Question

Where do the Sanibel coefficients in Löwdin's spin projection come from?

I have a split-shell determinant for beryllium: spin α in the orbitals 1s and 2s, spin β in different orbitals 1s′ and 2s′. I want its singlet part. The prescription is to apply Löwdin's operator, a product of factors linear in Ŝ², to the spin function α…αβ…β. For S = M the outcome is supposed to be a sum over interchanges of α and β, with alternating signs and an inverse binomial coefficient in front of each term.

Why is this operator Hermitian and idempotent? How does the long product collapse to such a short formula, prefactor included? And how do I get from there to the singlet weight of my determinant, whose α and β orbitals overlap?

Answer

1. Premises and notation

Spin is measured in units of ħ. Each of the N electrons has two orthonormal spin functions, α with spin projection +1/2 and β with spin projection −1/2. Their phases are fixed by the one-electron ladder operators:

ŝ₊β = α,  ŝ₊α = 0,  ŝ₋α = β,  ŝ₋β = 0.

A string such as αβαβ stands for α(1)β(2)α(3)β(4), so the position in the string is the label of the electron. The 2^N strings form an orthonormal basis of the spin space.

The total operators Ŝ₊, Ŝ₋ and Ŝ_z are sums of the one-electron operators over all electrons. Ŝ₋ is the adjoint of Ŝ₊, and the angular momentum commutation rules give

Ŝ² = Ŝ₋Ŝ₊ + Ŝ_z(Ŝ_z + 1).   (1)

From the theory of angular momentum I take the following facts. Ŝ² is Hermitian and commutes with Ŝ_z. The spin space is an orthogonal sum of multiplets. A multiplet with quantum number j belongs to the eigenvalue j(j+1) of Ŝ² and contains one state for each projection M = −j, …, j. For N electrons the allowed j are N/2, N/2 − 1, …, ending at 0 for even N and at 1/2 for odd N.

The function to be projected is

T₀ = α…α β…β,   (2)

with μ factors α followed by ν factors β, where μ + ν = N and μ ≥ ν. It has M = (μ − ν)/2. We want its component with total spin S = M, so that

2S + 1 = μ − ν + 1.

Call the first μ positions the first block and the last ν positions the second block. For k = 0, 1, …, ν let T_k be the sum, each with coefficient +1, of all distinct strings that have k letters β in the first block and k letters α in the second. These are the strings made from T₀ by k interchanges of an α with a β.

Write binom(μ,k) = μ!/[k!(μ−k)!]. The reversed positions can be chosen in binom(μ,k) ways in the first block and in binom(ν,k) ways in the second. Different T_k have no string in common, so they are orthogonal, and

⟨T_k|T_k⟩ = binom(μ,k) binom(ν,k).   (3)

Löwdin's operator is

O_S = ∏_(j≠S) [Ŝ² − j(j+1)] / [S(S+1) − j(j+1)],   (4)

where j runs over the allowed values other than S. The result to be proved, for S = M, is

O_S T₀ = Σ_(k=0…ν) C_k T_k,  C_k = (−1)^k (2S+1) / [(μ+1) binom(μ,k)].   (5)

These C_k are the Sanibel coefficients for S = M.

2. O_S is an orthogonal projector

The function j(j+1) increases strictly for j ≥ 0, so no denominator in (4) vanishes. All factors are polynomials in the same operator, so they commute and may be applied in any order.

Decompose an arbitrary spin function as ψ = Σ_j ψ_j, where Ŝ²ψ_j = j(j+1)ψ_j. On a component with j ≠ S, the factor carrying that same j has a vanishing numerator, and the component is removed. On ψ_S every numerator equals its denominator, and every factor acts as 1. Therefore

O_S ψ = ψ_S.   (6)

A second application leaves ψ_S unchanged. Since ψ was arbitrary, O_S² = O_S: the operator is idempotent.

Components with different j are orthogonal. For any two spin functions φ and ψ we therefore have

⟨φ|O_S ψ⟩ = ⟨φ|ψ_S⟩ = ⟨φ_S|ψ_S⟩ = ⟨φ_S|ψ⟩ = ⟨O_S φ|ψ⟩,

so O_S is Hermitian. Summing (6) over the allowed S returns ψ, which means that the projectors add up to the identity.

We also need two commutation rules. Ŝ² commutes with Ŝ_z. It also commutes with every permutation P of the spin labels, because it is built from sums in which all electrons enter alike. A polynomial in Ŝ² inherits both properties:

O_S Ŝ_z = Ŝ_z O_S,  O_S P = P O_S.   (7)

3. Symmetry leaves ν + 1 unknowns

By the first rule in (7), O_S T₀ has the same M as T₀. It is therefore a combination of strings with μ letters α and ν letters β. If such a string has k letters β in the first block, it has μ − k letters α there, and the remaining k letters α stand in the second block. Each of these strings thus occurs in one, and no more than one, of the sums T_k.

Now let P permute the positions within the first block and, independently, within the second. Such a permutation leaves T₀ unchanged, and the second rule in (7) gives

P O_S T₀ = O_S P T₀ = O_S T₀.

Any string of T_k can be turned into any other string of T_k by a permutation of this kind: move the k letters β of the first block to their new places, and do the same with the k letters α of the second block. Since O_S T₀ is invariant, the two strings have the same coefficient in it. Hence

O_S T₀ = Σ_(k=0…ν) C_k T_k,   (8)

with coefficients C₀, …, C_ν still to be found. The condition S = M has not been used so far.

4. The raising operator fixes the ratios

Let ψ be a function with Ŝ_z ψ = Sψ. Equation (1) then reads

[Ŝ² − S(S+1)]ψ = Ŝ₋Ŝ₊ψ.

If Ŝ₊ψ = 0, the right side vanishes and ψ has total spin S. Conversely, if ψ has total spin S, the left side vanishes, and the scalar product with ψ gives ⟨Ŝ₊ψ|Ŝ₊ψ⟩ = 0. For a function with M = S, therefore,

Ŝ²ψ = S(S+1)ψ  is equivalent to  Ŝ₊ψ = 0.   (9)

This is where S = M enters: by (6) and (9), Ŝ₊ annihilates the sum (8).

To work out what that means, write [p,q] for the sum of all strings with p letters β in the first block and q letters α in the second. Then T_k = [k,k]. Put [p,q] = 0 when p lies outside 0, …, μ or q lies outside 0, …, ν.

Ŝ₊ turns one β into an α, in all possible ways and each time with coefficient 1. It is easiest to count how often a given final string is produced.

If the change happens in the first block, the final string belongs to [p−1,q]. It has μ − p + 1 letters α in that block, and any one of them can be the letter that was raised. The string is produced μ − p + 1 times.

If the change happens in the second block, the final string belongs to [p,q+1]. It has q + 1 letters α in that block, and it is produced q + 1 times.

Together,

Ŝ₊[p,q] = (μ − p + 1)[p−1,q] + (q + 1)[p,q+1].   (10)

Define U_k = [k,k+1], which vanishes for k = −1 and for k = ν. With p = q = k, equation (10) becomes

Ŝ₊T_k = (μ − k + 1)U_(k−1) + (k + 1)U_k.   (11)

Apply this to (8). A given U_k receives one contribution from T_k and one from T_(k+1), so

0 = Σ_(k=0…ν−1) [(k + 1)C_k + (μ − k)C_(k+1)] U_k.

The functions U₀, …, U_(ν−1) are nonzero and have no string in common. They are linearly independent, and each bracket must vanish. Since k < ν ≤ μ, we may divide by μ − k:

C_(k+1) = −[(k + 1)/(μ − k)] C_k.   (12)

Starting from C₀ and using (12) k times gives

C_k = (−1)^k C₀ (1·2⋯k)/[μ(μ−1)⋯(μ−k+1)] = (−1)^k C₀ / binom(μ,k).   (13)

This accounts for the alternating sign and for the inverse binomial coefficient.

5. Hermiticity fixes the prefactor

Introduce

X = Σ_(k=0…ν) (−1)^k T_k / binom(μ,k),

so that (13) says O_S T₀ = C₀X. The coefficients of X obey (12), so Ŝ₊X = 0. By (9), X has total spin S, and by (6), O_S X = X. The string T₀ occurs in X with coefficient 1, so ⟨X|T₀⟩ = 1. Moving the Hermitian operator O_S from one side of the scalar product to the other, we find

C₀⟨X|X⟩ = ⟨X|O_S T₀⟩ = ⟨O_S X|T₀⟩ = ⟨X|T₀⟩ = 1.   (14)

In particular C₀ is positive, and the projection does not vanish. The norm follows from (3):

⟨X|X⟩ = Σ_(k=0…ν) r_k,  r_k = binom(ν,k)/binom(μ,k).

This sum telescopes. For k < ν the definition of the binomial coefficients gives (μ − k)r_(k+1) = (ν − k)r_k. Put g_k = (μ + 1 − k)r_k. Then g_(k+1) = (ν − k)r_k, and

g_k − g_(k+1) = (μ − ν + 1)r_k  for k = 0, …, ν − 1.

For the last term, the definition of g gives directly g_ν = (μ − ν + 1)r_ν. Add all these equations. On the left everything cancels except g₀ = μ + 1, and so

Σ_(k=0…ν) r_k = (μ + 1)/(μ − ν + 1) = (μ + 1)/(2S + 1).   (15)

Equations (14) and (15) give C₀ = (2S+1)/(μ+1). Inserting this in (13),

C_k = (−1)^k (2S+1) / [(μ+1) binom(μ,k)],

which proves (5). The result holds for any μ ≥ ν ≥ 0 with S = M = (μ − ν)/2.

The projected function is not normalised to one. Because O_S is Hermitian and idempotent,

⟨O_S T₀|O_S T₀⟩ = ⟨T₀|O_S T₀⟩ = C₀.

Thus C₀ is the weight of total spin S in the string T₀, and the normalised spin eigenfunction is O_S T₀/√C₀.

6. Two independent checks

The first check obtains C₀ by counting. The strings with M = S span a space of dimension binom(N,ν). The trace of the projector O_S in this space is the number of multiplets with j = S. Each multiplet with j ≥ S supplies one state with M = S, and each multiplet with j ≥ S + 1 supplies one state with M = S + 1. The number of multiplets with j = S is therefore the difference of the two dimensions, binom(N,ν) − binom(N,ν−1), where the second term is zero for ν = 0.

Every string with M = S is a permutation of T₀. By (7), all diagonal elements of O_S in this basis are then equal to ⟨T₀|O_S T₀⟩ = C₀. Dividing the trace by the dimension gives

C₀ = 1 − binom(N,ν−1)/binom(N,ν) = 1 − ν/(μ+1) = (2S+1)/(μ+1),

in agreement with section 5.

The second check multiplies out the product (4) for four electrons. We need the action of Ŝ² on T_k. Ŝ₋ turns one α into a β, so the counting that led to (10) now runs over the letters β of the final string:

Ŝ₋[p,q] = (p + 1)[p+1,q] + (ν − q + 1)[p,q−1].

In particular Ŝ₋U_k = (k + 1)T_(k+1) + (ν − k)T_k. Combine this with (11) and (1). The coefficient of T_k in Ŝ₋Ŝ₊T_k is k(μ − k + 1) + (k + 1)(ν − k) = ν + k(N − 2k), so

Ŝ²T_k = (μ−k+1)(ν−k+1) T_(k−1) + [M(M+1) + ν + k(N−2k)] T_k + (k+1)² T_(k+1),   (16)

with T_(−1) = T_(ν+1) = 0.

For μ = ν = 2 we have M = 0 and

T₀ = ααββ,
T₁ = αβαβ + αββα + βααβ + βαβα,
T₂ = ββαα.

Equation (16) becomes

Ŝ²T₀ = 2T₀ + T₁,
Ŝ²T₁ = 4T₀ + 4T₁ + 4T₂,
Ŝ²T₂ = T₁ + 2T₂.

The allowed spins are 0, 1 and 2, so O₀ = (Ŝ² − 6)(Ŝ² − 2)/12. The factor on the right gives (Ŝ² − 2)T₀ = T₁, and the other gives (Ŝ² − 6)T₁ = 4T₀ − 2T₁ + 4T₂. Hence

O₀T₀ = (1/3)T₀ − (1/6)T₁ + (1/3)T₂.   (17)

Formula (5) with μ = 2 and S = 0 gives the same three coefficients.

The triplet and quintet parts have S ≠ M, so we take them directly from (4), with O₁ = −Ŝ²(Ŝ² − 6)/8 and O₂ = Ŝ²(Ŝ² − 2)/24. Using (Ŝ² − 6)T₀ = −4T₀ + T₁ for the first and (Ŝ² − 2)T₀ = T₁ for the second,

O₁T₀ = (T₀ − T₂)/2,  O₂T₀ = (T₀ + T₁ + T₂)/6.   (18)

The three parts in (17) and (18) add up to T₀, as section 2 requires.

7. From spin strings to determinants

Let Φ be a product of N spatial orbitals in a fixed order, and let

A = (1/√N!) Σ_P sgn(P) P

be the antisymmetriser, in which P now permutes space and spin coordinates together. Then D = A(ΦT₀) is a Slater determinant with spin α in the first μ orbitals and spin β in the last ν.

O_S acts on the spin variables and treats all electrons alike, so it commutes with A and passes through Φ. Therefore

O_S D = Σ_(k=0…ν) C_k D_k,  D_k = A(ΦT_k).   (19)

Here D₀ = D, and D_k is a sum of binom(μ,k) binom(ν,k) determinants. The signs in (19) belong to the convention that the spatial orbitals keep their order while the spin labels are interchanged. No orthogonality of the orbitals was assumed.

For a normalised D, the weight of spin S is the squared norm of the projection. Hermiticity and idempotency reduce it to a single sum:

w_S = ⟨O_S D|O_S D⟩ = ⟨D|O_S D⟩ = Σ_k C_k ⟨D|D_k⟩.   (20)

For your four electrons take Φ = a₁a₂b₁b₂ with real orbitals. Let a₁, a₂ be orthonormal and let b₁, b₂ be orthonormal, with overlaps Δ_mn = ⟨a_m|b_n⟩ between the two sets. The overlap of two Slater determinants is the determinant of the overlaps of their spin orbitals. When both list their α orbitals first, it factorises into an α block and a β block. For D with itself both blocks are unit matrices, so ⟨D|D₀⟩ = 1.

In a term of D₁, one orbital a_m has spin β and one orbital b_n has spin α. Exchanging these two spin orbitals restores the order ααββ and costs a factor −1. The α block is then a unit matrix with column m replaced by (Δ_1n, Δ_2n), and its determinant is Δ_mn. The β block is a unit matrix with column n replaced by (Δ_m1, Δ_m2), and its determinant is also Δ_mn. The term contributes −(Δ_mn)².

In D₂, two exchanges restore the order, so the sign is +1. The blocks are the matrix Δ and its transpose. With

τ = Δ₁₁² + Δ₁₂² + Δ₂₁² + Δ₂₂²,  d = Δ₁₁Δ₂₂ − Δ₁₂Δ₂₁,

we have ⟨D|D₁⟩ = −τ and ⟨D|D₂⟩ = d². The coefficients in (17) and (18) now give the singlet, triplet and quintet weights:

w₀ = 1/3 + τ/6 + d²/3,  w₁ = (1 − d²)/2,  w₂ = (1 − τ + d²)/6.   (21)

They add up to 1. They also give ⟨D|Ŝ²D⟩ = 2w₁ + 6w₂ = 2 − τ, which agrees with Ŝ²D = 2D₀ + D₁.

If the shells are not split, Δ is the unit matrix, τ = 2 and d = 1, so w₀ = 1. If all four orbitals are orthogonal, τ = d = 0 and w₀ = C₀ = 1/3.

8. Numerical illustration: a split-shell Be singlet

Measure the distance r from the nucleus in Bohr radii, and model the orbitals by normalised Slater functions,

1s type: √(ζ³/π) exp(−ζr),
2s type: √(ζ⁵/(3π)) r exp(−ζr).

The four exponents are assumed parameters of the model, so the numbers below describe this model determinant:

f₁ = 1s, spin α, ζ = 4.2
f₂ = 2s, spin α, ζ = 1.2
f₃ = 1s′, spin β, ζ = 3.2
f₄ = 2s′, spin β, ζ = 0.8

The integral of r^n exp(−γr) from 0 to ∞ is n!/γ^(n+1). With the volume element 4πr² dr it gives

⟨1s(ζ)|1s(ζ′)⟩ = [2√(ζζ′)/(ζ + ζ′)]³,
⟨2s(ζ)|2s(ζ′)⟩ = [2√(ζζ′)/(ζ + ζ′)]⁵,
⟨1s(ζ)|2s(ζ′)⟩ = 8√(3ζ³ζ′⁵)/(ζ + ζ′)⁴.

The overlaps s_mn = ⟨f_m|f_n⟩ are then

s₁₂ = 0.2213,  s₃₄ = 0.1774,
s₁₃ = 0.9727,  s₂₄ = 0.9030,
s₁₄ = 0.1092,  s₂₃ = 0.3338.

Orthonormalise within each spin set:

a₁ = f₁,  a₂ = (f₂ − s₁₂f₁)/n_a,  n_a = √(1 − s₁₂²),
b₁ = f₃,  b₂ = (f₄ − s₃₄f₃)/n_b,  n_b = √(1 − s₃₄²).

Subtracting a multiple of one column from another leaves a determinant unchanged, so this step normalises D without changing the state. The overlaps between the two sets become

Δ₁₁ = s₁₃ = 0.9727,
Δ₁₂ = (s₁₄ − s₃₄s₁₃)/n_b = -0.0643,
Δ₂₁ = (s₂₃ − s₁₂s₁₃)/n_a = 0.1216,
Δ₂₂ = (s₂₄ − s₁₂s₁₄ − s₃₄s₂₃ + s₁₂s₃₄s₁₃)/(n_a n_b) = 0.8937.

These give τ = 1.76392 and d² = 0.76947. From (21),

singlet: w₀ = 0.88381,
triplet: w₁ = 0.11526,
quintet: w₂ = 0.00093.

The unprojected determinant has ⟨Ŝ²⟩ = 2 − τ = 0.236. It is 88.4 % singlet, and most of the remainder is triplet. Applying O₀ removes the triplet and the quintet, and division by √w₀ gives the normalised split-shell singlet of the model:

Ψ = [(1/3)D₀ − (1/6)D₁ + (1/3)D₂]/√w₀ = 0.3546 (D₀ + D₂) − 0.1773 D₁.

How much of the determinant remains singlet when the outer shell is split more or less strongly? The figure shows the three weights (21) against the exponent ζ₄ of the 2s′ orbital, with the 1s, 2s and 1s′ exponents held at 4.2, 1.2 and 3.2. The singlet weight comes close to 1 where ζ₄ is near the 2s exponent and falls towards 1/2 on either side, the loss going almost entirely to the triplet, while the quintet stays small because the two inner orbitals still overlap strongly.

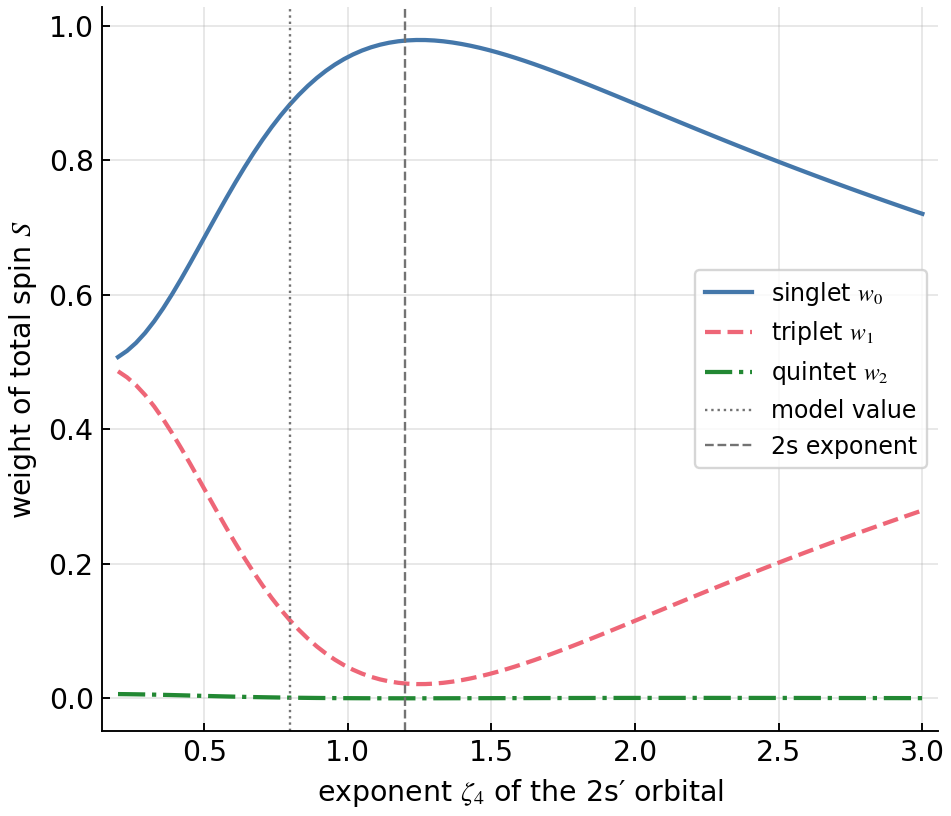

